# The single-determinant assumption in the first-order energy of Mg$^{8+}$

## Problem

Four electrons move in the field of a fixed point nucleus of charge $Z$. The Hamiltonian is nonrelativistic and has no spin-dependent terms. In atomic units, with lengths in bohr and energies in hartree ($E_h$ = 27.211 eV), it is

$$H=\sum_{i=1}^{4}\left(-\frac12\nabla_i^2-\frac{Z}{r_i}\right)+\sum_{i<j}\frac1{r_{ij}} .$$

The state considered is the lowest $^1S$ state of even parity, labelled $1s^22s^2$, with energy $E$. Its Hartree–Fock energy $E_{\rm HF}$ is that of the restricted method: one determinant of two doubly occupied $s$ orbitals, which are taken to have expansions in $1/Z$ about the hydrogenic $1s$ and $2s$ orbitals. The beryllium-like ion Mg$^{8+}$ has $Z$ = 12.

1. Expand the energy in $1/Z$ and identify the step at which a single determinant is assumed.
2. Evaluate the hydrogenic Slater integrals in closed form.
3. Find the term of $E_{\rm HF}$ that is linear in $Z$.
4. Drop the assumption and construct the first-order energy matrix.
5. Derive the correction to the energy and the change in the wave function.
6. Evaluate the correction for Mg$^{8+}$, and repeat the comparison with an optimised common scale for the orbitals.

## Solution 1. Where the assumption enters

In the scaled coordinates $\mathbf x_i=Z\mathbf r_i$ the Hamiltonian becomes

$$H=Z^2\left(H_0+\frac VZ\right),\qquad H_0=\sum_i\left(-\frac12\nabla_{x_i}^2-\frac1{x_i}\right),\qquad V=\sum_{i<j}\frac1{x_{ij}} .$$

Neither $H_0$ nor $V$ contains $Z$. The one-electron energies in $H_0$ are $-1/(2n^2)$, independent of $l$. The lowest level allowed by the Pauli principle has two electrons in $1s$ and two in the shell $n=2$, so that

$$E_0=2\left(-\frac12\right)+2\left(-\frac18\right)=-\frac54 .$$

The shell $n=2$ has eight spin orbitals, and this level is therefore $\binom82=28$-fold degenerate. It is isolated: the next level has one electron raised from $n=2$ to $n=3$ and lies higher by $1/8-1/18=5/72$. Degenerate Rayleigh–Schrödinger perturbation theory then gives, for large $Z$,

$$E=Z^2E_0+ZE_1+O(Z^0),\qquad \Psi=\Psi_0+\frac{\Psi_1}{Z}+\dots$$

The terms of order $1/Z$ in the scaled Schrödinger equation are

$$(H_0-E_0)\Psi_1+(V-E_1)\Psi_0=0 .$$

Let $Q$ project onto the degenerate level. Since $Q(H_0-E_0)=0$ and $Q\Psi_0=\Psi_0$, applying $Q$ leaves

$$QVQ\,\Psi_0=E_1\Psi_0 . \tag{1}$$

The coefficient $E_1$ is thus an eigenvalue of the repulsion within the degenerate level.

Now let $\Phi_s$ be the normalised hydrogenic determinant $1s^22s^2$, and write the normalised Hartree–Fock determinant as $\Phi_s+\chi/Z+\dots$. Normalisation requires $\mathrm{Re}\langle\Phi_s|\chi\rangle=0$. The first-order change of $\langle H_0\rangle$, which is $2E_0\,\mathrm{Re}\langle\Phi_s|\chi\rangle/Z$, therefore vanishes. The change of $\langle V\rangle/Z$ begins at order $1/Z^2$. After multiplication by $Z^2$, the relaxation of the orbitals first contributes at order $Z^0$, and

$$E_{\rm HF}=-\frac54Z^2+AZ+O(Z^0),\qquad A=\langle\Phi_s|V|\Phi_s\rangle . \tag{2}$$

**The assumption** is the choice $\Psi_0=\Phi_s$, which replaces the eigenvalue problem (1) by one diagonal element. Equation (2) holds for the Hartree–Fock energy by construction. For $\Phi_s$ to solve (1) as well, $V$ must have no matrix element between $\Phi_s$ and the other 27 states of the level. Solution 4 shows that one such element is nonzero.

## Solution 2. The Slater integrals

Write each normalised radial function as $Z^{1/2}u_a(x)/r$, with $x=Zr$ and with $u_a$ positive near the origin:

$$u_{1s}=2xe^{-x},\qquad u_{2s}=\frac{x(2-x)}{2\sqrt2}e^{-x/2},\qquad u_{2p}=\frac{x^2}{2\sqrt6}e^{-x/2} .$$

Let $\mu$ be the cosine of the angle between two electron positions, $P_k$ a Legendre polynomial, and $x_<$ and $x_>$ the smaller and larger radius. The multipole expansion is

$$\frac1{x_{12}}=\sum_{k=0}^\infty\frac{x_<^k}{x_>^{k+1}}P_k(\mu). \tag{3}$$

For a product $\rho_{ab}=u_au_b$, integration over one radius defines

$$Y^k(a,b)=\frac1{x^k}\int_0^x s^k\rho_{ab}(s)\,ds+x^{k+1}\int_x^\infty\frac{\rho_{ab}(s)}{s^{k+1}}\,ds .$$

Integration over the other radius gives the direct and exchange integrals $F^k=Zf^k$ and $G^k=Zg^k$, where

$$f^k(a,b)=\int_0^\infty\rho_{bb}\,\frac{Y^k(a,a)}{x}\,dx,\qquad g^k(a,b)=\int_0^\infty\rho_{ab}\,\frac{Y^k(a,b)}{x}\,dx .$$

The numbers $f^k$ and $g^k$ do not depend on $Z$. Each integral needed follows from

$$\int_x^\infty s^ne^{-\beta s}ds=\frac{n!}{\beta^{n+1}}\,e^{-\beta x}\sum_{j=0}^n\frac{(\beta x)^j}{j!},$$

valid for $\beta>0$ and whole $n\ge0$. The first integration gives these functions:

| $a,b$ | $\rho_{ab}$ | $k$ | $Y^k(a,b)$ |
|---|---|---|---|
| $1s,1s$ | $4x^2e^{-2x}$ | 0 | $1-(1+x)e^{-2x}$ |
| $1s,2s$ | $x^2(2-x)e^{-3x/2}/\sqrt2$ | 0 | $\frac{2\sqrt2}{27}x(2+3x)e^{-3x/2}$ |
| $1s,2p$ | $x^3e^{-3x/2}/\sqrt6$ | 1 | $\frac{256}{81\sqrt6\,x}[1-(1+\frac{3x}2+\frac{9x^2}8+\frac{27x^3}{64})e^{-3x/2}]$ |
| $2s,2s$ | $x^2(2-x)^2e^{-x}/8$ | 0 | $1-(1+\frac{3x}4+\frac{x^2}4+\frac{x^3}8)e^{-x}$ |
| $2p,2p$ | $x^4e^{-x}/24$ | 0 | $1-(1+\frac{3x}4+\frac{x^2}4+\frac{x^3}{24})e^{-x}$ |
| $2p,2p$ | $x^4e^{-x}/24$ | 2 | $\frac{30}{x^2}[1-(T+\frac{x^5}{144})e^{-x}]$ |
| $2s,2p$ | $x^3(2-x)e^{-x}/(8\sqrt3)$ | 1 | $-\frac{3\sqrt3}{x}[1-Te^{-x}]$ |

Here $T=1+x+x^2/2+x^3/6+x^4/24$.

In each $f^0$ the constant term of $Y^0$ contributes $\langle1/x\rangle=1/n^2$, and the exponential term reduces it. For example,

$$f^0(1s,1s)=1-4\int_0^\infty x(1+x)e^{-4x}dx=1-\frac38=\frac58,$$

$$f^0(1s,2s)=\frac14-\frac18\int_0^\infty(4x-3x^3+x^4)e^{-3x}dx=\frac14-\frac{13}{324}=\frac{17}{81}.$$

The exchange integral of the two $s$ orbitals is

$$g^0(1s,2s)=\frac2{27}\int_0^\infty x^2(4+4x-3x^2)e^{-3x}dx=\frac{16}{729}.$$

In $g^1(2s,2p)$ the first term of the bracket drops out because $\int_0^\infty x(2-x)e^{-x}dx=0$, which leaves

$$g^1(2s,2p)=\frac38\int_0^\infty x(2-x)\,T\,e^{-2x}dx=\frac38\cdot\frac{15}{64}=\frac{45}{512}.$$

The same term-by-term integration completes the list:

| Integral | Closed form | Coefficient of $Z$ |
|---|---|---|
| $F^0(1s,1s)$ | $5Z/8$ | 0.625000 |
| $F^0(1s,2s)$ | $17Z/81$ | 0.209877 |
| $G^0(1s,2s)$ | $16Z/729$ | 0.021948 |
| $F^0(2s,2s)$ | $77Z/512$ | 0.150391 |
| $F^0(1s,2p)$ | $59Z/243$ | 0.242798 |
| $G^1(1s,2p)$ | $112Z/3^7$ | 0.051212 |
| $F^0(2p,2p)$ | $93Z/512$ | 0.181641 |
| $F^2(2p,2p)$ | $45Z/512$ | 0.087891 |
| $G^1(2s,2p)$ | $45Z/512$ | 0.087891 |

## Solution 3. The Hartree–Fock coefficient

In a determinant, each pair of electrons contributes a direct integral, and each pair of equal spin contributes minus an exchange integral. The two $1s$ electrons, called the core, have opposite spins and contribute $f^0(1s,1s)$.

An electron in a $2l$ orbital has the direct interaction $f^0(1s,2l)$ with each core electron, because the $1s$ density is spherical. It exchanges with the one core electron of the same spin. The exchange density has the angular form of a normalised harmonic of degree $l$ divided by $\sqrt{4\pi}$, so the addition theorem selects the term $k=l$ of (3) with weight $1/(2l+1)$. The interaction of one outer electron with the core is therefore

$$w_s=2f^0(1s,2s)-g^0(1s,2s),\qquad w_p=2f^0(1s,2p)-\frac13g^1(1s,2p). \tag{4}$$

Their values are $w_s$ = 0.397805 and $w_p$ = 0.468526.

The two $2s$ electrons have opposite spins and contribute $f^0(2s,2s)$. Adding all six pairs gives

$$A=f^0(1s,1s)+2w_s+f^0(2s,2s)=\frac58+\frac{68}{81}-\frac{32}{729}+\frac{77}{512}. \tag{5}$$

The term of $E_{\rm HF}$ linear in $Z$ is $AZ$, with **$A$ = 1.571001**.

## Solution 4. The matrix without the assumption

The operator $V$ commutes with total orbital angular momentum, total spin and parity. The closed core is an even $^1S$ state, so the two outer electrons determine the symmetry of each of the 28 states:

| Outer configuration | States | Terms | Parity |
|---|---|---|---|
| $2s^2$ | 1 | $^1S$ | even |
| $2s2p$ | 12 | $^3P$, $^1P$ | odd |
| $2p^2$ | 15 | $^3P$, $^1D$, $^1S$ | even |

Two of these states are even $^1S$ states. The block of (1) that contains $\Phi_s$ is consequently a $2\times2$ matrix, and its second basis state is $1s^22p^2\,{}^1S$.

Let $D_1$, $D_2$ and $D_3$ be the determinants obtained from $\Phi_s$ by replacing $2s$, for both spins, with the real $2p$ orbital along one of the three Cartesian axes. Fix the phase of the second state by

$$\Phi_p=\frac{D_1+D_2+D_3}{\sqrt3}.$$

A real $p$ harmonic is $\sqrt{3/4\pi}$ times a component of the unit position vector, and the sum over the three axes produces the scalar product $\mu$ of two such vectors. The spatial functions of the outer pair, each multiplying a spin singlet, are then

$$\psi_s=\frac1{4\pi}\frac{u_{2s}(x_1)u_{2s}(x_2)}{x_1x_2},\qquad \psi_p=\frac{\sqrt3\,\mu}{4\pi}\frac{u_{2p}(x_1)u_{2p}(x_2)}{x_1x_2}. \tag{6}$$

Both are invariant under a common rotation of the two positions, which confirms that they are $S$ states. For a function of $\mu$, integration over both directions with the factor $(4\pi)^{-2}$ reduces to $\frac12\int_{-1}^1d\mu$. Legendre polynomials obey $\frac12\int_{-1}^1P_kP_{k'}d\mu=\delta_{kk'}/(2k+1)$, so $\psi_s$ and $\psi_p$ are orthonormal.

**Diagonal element.** The angular factor of $\psi_p^2$ is $3\mu^2=P_0+2P_2$. It selects $k=0$ and $k=2$ from (3):

$$\langle\psi_p|x_{12}^{-1}|\psi_p\rangle=f^0(2p,2p)+\frac25f^2(2p,2p)=\frac{111}{512}.$$

Each $D_j$ has the same core energy and the same interaction $2w_p$ with the core. Two different $D_j$ differ in two spin orbitals, so by the Slater–Condon rules the core does not contribute to the element between them. Hence

$$B=\langle\Phi_p|V|\Phi_p\rangle=f^0(1s,1s)+2w_p+\frac{111}{512},$$

which equals 1.778849.

**Coupling.** The determinant $\Phi_s$ also differs from each $D_j$ in two spin orbitals, and the element reduces to that of the outer pair. The angular factor $\sqrt3\,\mu=\sqrt3\,P_1$ selects $k=1$ with weight $\sqrt3/3$. Each electron carries the radial product $u_{2s}u_{2p}$, so

$$C=\langle\Phi_s|V|\Phi_p\rangle=\frac{g^1(2s,2p)}{\sqrt3}=\frac{15\sqrt3}{512}. \tag{7}$$

This gives $C$ = 0.050744. Because $C\ne0$, the determinant $\Phi_s$ does not satisfy (1).

**Separation.** The repulsion within the core cancels from the difference of the diagonal elements:

$$\Delta=B-A=2(w_p-w_s)+\frac{111-77}{512}=\frac{928}{6561}+\frac{17}{256}. \tag{8}$$

Thus $\Delta$ = 0.207848. The interaction with the core supplies 68.1 % of this separation, and the repulsion within the outer pair supplies the rest.

## Solution 5. The correction

Write the normalised zeroth-order function as

$$\Psi_0=\cos\theta\,\Phi_s-\sin\theta\,\Phi_p .$$

The single-determinant assumption is the case $\theta=0$. For general $\theta$ the expectation value of $V$ is

$$v(\theta)=A+\Delta\sin^2\theta-C\sin2\theta=A+\frac\Delta2-\frac\Delta2\cos2\theta-C\sin2\theta . \tag{9}$$

The slope at $\theta=0$ is $-2C$, so a small positive admixture lowers the energy. The lower eigenvalue of the real symmetric $2\times2$ matrix is the minimum of (9). The last two terms form a sinusoid of amplitude $\sqrt{\Delta^2/4+C^2}$, whose minimum lies at

$$\tan2\theta=\frac{2C}{\Delta},\qquad 0<\theta<\frac\pi4 . \tag{10}$$

The first-order coefficient is then

$$E_1=A+\delta,\qquad \delta=\frac\Delta2-\sqrt{\frac{\Delta^2}4+C^2}=-C\tan\theta . \tag{11}$$

Subtracting (2) from the expansion of $E$ gives **the first correction**:

$$\boxed{E-E_{\rm HF}=Z\delta+O(Z^0)} \tag{12}$$

With (7) and (8), $\delta$ = -0.011727 and $E_1$ = 1.559274. Reversing the phase of $\Phi_p$ changes the signs of $C$ and $\theta$ and leaves $\delta$ unchanged.

The minimisation of (9) balances the cost $\Delta\sin^2\theta$ of occupying $2p^2$ against the cross term $-C\sin2\theta$; the figure shows both and their sum $v(\theta)-A$ for $\Delta$ = 0.207848 and $C$ = 0.050744. Starting from the single determinant at $\theta=0$, the cross term falls linearly while the cost rises only quadratically. The sum therefore first decreases, and reaches its minimum $\delta$ = -0.011727 at $\theta$ = 13.0 degrees.

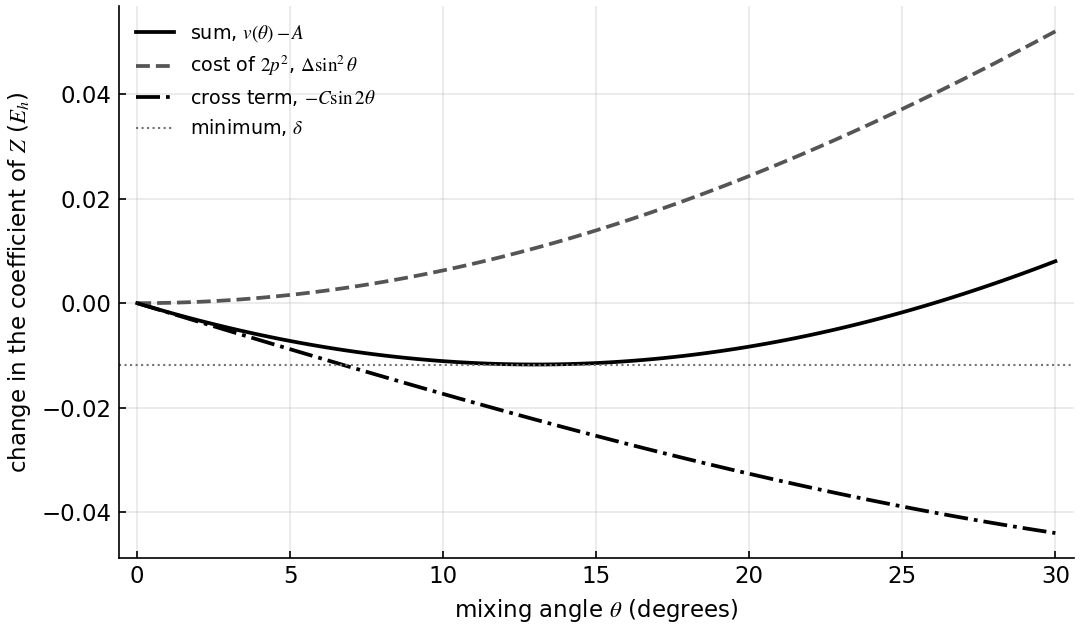

The correction is linear in $Z$, the same order as the term $AZ$ that it corrects. In the unscaled Hamiltonian the coupling of the two states is $ZC$ and their separation is $Z\Delta$, so $Z$ cancels from the mixing angle. A state outside the degenerate level is separated by an energy of order $Z^2$, and its amplitude is of order $1/Z$.

**A bound.** Equation (11) satisfies $\delta(\delta-\Delta)=C^2$. Since $\delta$ is negative and $\Delta$ positive,

$$|\delta|=\frac{C^2}{\Delta+|\delta|}<\frac{C^2}{\Delta}.$$

The right side is the magnitude obtained by expanding (11) to second order in $C$. It equals 0.012388 and exceeds $|\delta|$ by 5.6 %.

**The wave function.** Equation (10) gives $\theta$ = 13.0 degrees, with $\cos\theta$ = 0.9743 and $\sin\theta$ = 0.2252. The configuration $1s^22p^2$ has the weight $\sin^2\theta$ = 5.07 %. As $Z\to\infty$, the squared overlap of the Hartree–Fock determinant with the eigenfunction therefore tends to $\cos^2\theta$ = 0.9493.

The admixture changes the distribution of the angle between the outer electrons. The radial overlap is $\int_0^\infty u_{2s}u_{2p}\,dx=-\sqrt3/2$. Squaring $\cos\theta\,\psi_s-\sin\theta\,\psi_p$ from (6) and integrating over both radii gives the normalised distribution

$$p(\mu)=\frac12\left[\cos^2\theta+3\mu^2\sin^2\theta-\frac{3\sqrt3}{4}\,\mu\sin2\theta\right].$$

For $\theta=0$ it is uniform. For the angle (10) its mean is

$$\langle\mu\rangle=-\frac{\sqrt3}{4}\sin2\theta ,$$

which equals −0.190. The probability that the two position vectors make an obtuse angle rises from $1/2$ to $\frac12+\frac{3\sqrt3}{16}\sin2\theta$, or 0.642. The cross term that shifts the electrons towards opposite sides of the nucleus is the one that gives $-C\sin2\theta$ in (9).

## Solution 6. The size in Mg$^{8+}$

For $Z$ = 12, the terms of order $Z^2$ and $Z$ are as follows.

| Quantity | Formula | Value in $E_h$ |
|---|---|---|
| Zeroth-order energy | $-5Z^2/4$ | -180.0000 |
| Linear term, one determinant | $AZ$ | 18.8520 |
| Linear term, two configurations | $(A+\delta)Z$ | 18.7113 |
| Sum, one determinant | $-5Z^2/4+AZ$ | -161.1480 |
| Sum, two configurations | $-5Z^2/4+(A+\delta)Z$ | -161.2887 |
| Correction | $Z\delta$ | -0.1407 |

**The correction is −3.83 eV.** By (9) it is the balance of two contributions. Occupying $2p^2$ costs $Z\Delta\sin^2\theta$ = 3.44 eV, and the cross term lowers the energy by $ZC\sin2\theta$ = 7.27 eV.

Its magnitude is 0.746 % of the linear Hartree–Fock term. It is 7.80 % of the repulsion $F^0(2s,2s)$ between the outer electrons, and 26.7 % of the exchange term $2G^0(1s,2s)$ kept in (5). These three ratios are independent of $Z$. Relative to the magnitude of the one-determinant sum in the table, the correction in Mg$^{8+}$ is 0.087 %.

**Optimised scale.** Build $\Psi_0$ from hydrogenic orbitals of a variable charge $\zeta$, keeping the nuclear charge $Z$ in $H$. For every state of the degenerate level, the virial theorem gives the kinetic energy $5\zeta^2/4$ and $\langle\sum_i1/r_i\rangle=5\zeta/2$. The repulsion is $\zeta v(\theta)$, so

$$W(\zeta,\theta)=\langle H\rangle=\frac54\zeta^2-\frac52Z\zeta+\zeta v(\theta).$$

The trial function is an even $^1S$ state, and the variational principle makes $W$ an upper bound to $E$ at finite $Z$. The two sums in the table are the values of $W$ at $\zeta=Z$, so both are upper bounds.

For $Z>2v/5$, minimising over $\zeta$ gives

$$\zeta=Z-\frac25v,\qquad W=-\frac54\left(Z-\frac25v\right)^2 .$$

This $W$ increases with $v$, so the best mixing angle is still (10). The single determinant, with $v=A$, has $\zeta$ = 11.372 and $W$ = -161.6416 $E_h$. The two-configuration function, with $v=A+\delta$, has $\zeta$ = 11.376 and $W$ = -161.7750 $E_h$. Factoring the difference of the two squares gives

$$W_{A+\delta}-W_A=\delta\left(Z-\frac{2A+\delta}{5}\right).$$

The term linear in $Z$ is again $Z\delta$, as in (12), and the constant term belongs to this family of trial functions. In Mg$^{8+}$, admitting $1s^22p^2\,{}^1S$ lowers the variational energy by 3.63 eV with the optimised scale and by 3.83 eV with the hydrogenic orbitals of charge $Z$.